# Reading an energy barrier from a minimizer's steps

An isolated Si–O pair in the BKS model of silica is relaxed by steepest descent from four starting distances. $U(r)$ is the pair energy, $r_n$ the distance after $n$ steps, and $\alpha=0.004$ Å$^2$/eV in both panels. The energy itself is not drawn, yet its barrier height can be recovered.

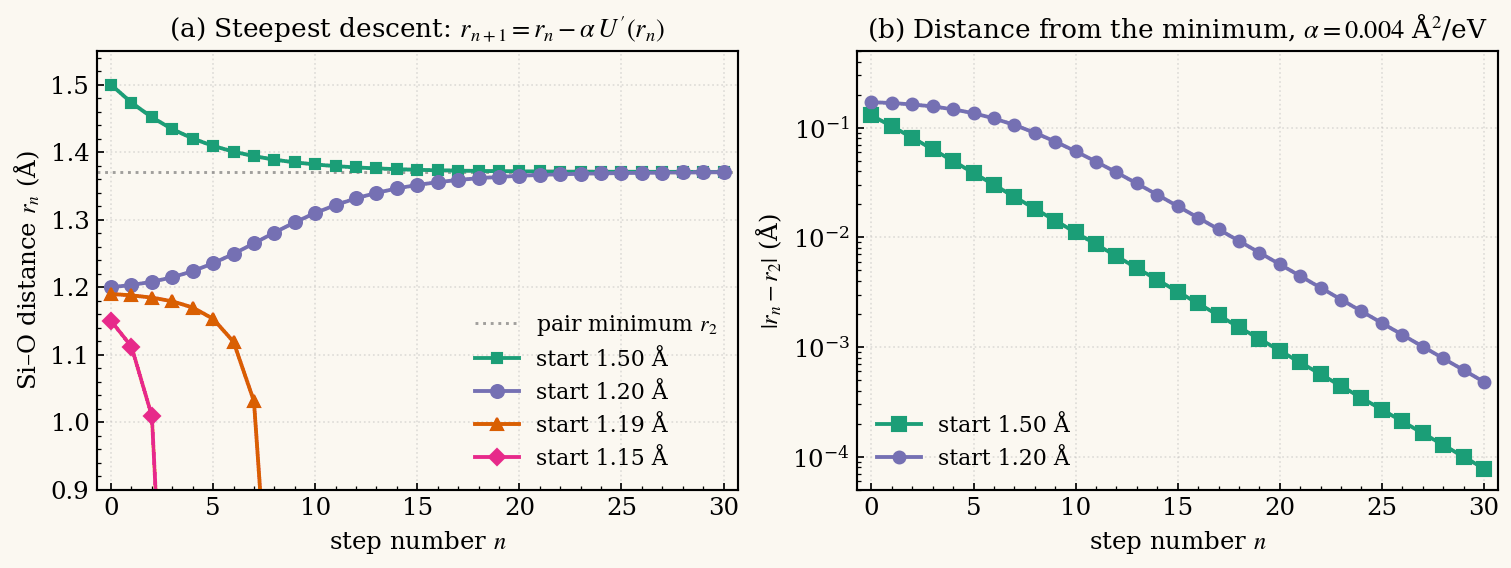

**1. Where is the top of the barrier?**

In (a), find the two neighbouring starts whose paths separate. Each step moves downhill, so a maximum of $U$ lies between them. Their midpoint locates it to within 0.005 Å. On the inner side, the model energy falls without limit as $-1/r^6$, an artefact of its dispersion term, so those runs never find a bond.

**2. How stiff is the pair at its minimum $r_2$?**

Close to $r_2$, the force is linear, and each step multiplies the remaining distance by $1-\alpha k$, where $k=U''(r_2)$. That makes a straight line in (b). Count the steps $N$ that the teal line needs to fall from $10^{-3}$ to $10^{-4}$ Å. Then

$$k=\frac{1-10^{-1/N}}{\alpha}\approx 55\ \text{eV/Å}^2 .$$

The blue curve ends parallel to the teal one: the starting point affects the delay, but the final rate belongs to the minimum.

**3. How sharply curved is the barrier top?**

The same linear rule now has negative curvature, so separations grow. Follow the vertical gap between blue and orange in (a). It starts at 0.01 Å and is a little over five times larger at $n=4$, a factor of about 1.52 per step. Hence

$$U''\approx-\frac{0.52}{0.004}\approx-130\ \text{eV/Å}^2 .$$

Using the gap avoids having to know the exact position of the top. The top is more than twice as sharply curved as the well.

**4. How high is the barrier, seen from the minimum?**

Every step is a force measurement: $-U'(r_n)=(r_{n+1}-r_n)/\alpha$. The blue path climbs fastest between $n=6$ and $n=9$, by about 0.016 Å per step, so the largest outward force is

$$F_{\max}\approx\frac{0.016}{0.004}=4\ \text{eV/Å}.$$

The force vanishes at the barrier top and at $r_2$, which are $L\approx0.175$ Å apart. Approximating it by a parabola between these zeros gives the area

$$\Delta U\approx\tfrac23F_{\max}L=\tfrac23(4)(0.175)\approx0.47\ \text{eV}.$$

The curvatures test this approximation. A parabola would have slopes of equal size at both ends, $4F_{\max}/L\approx91$ eV/Å$^2$. The estimates above are 130 and 55: the true force curve is lopsided, but their mean is close to 91, and the area suffers little. Direct evaluation of the potential gives 0.46 eV.

This is the barrier of a lone pair. In silica, neighbouring atoms also act on the bond and change both its length and its resistance to collapse.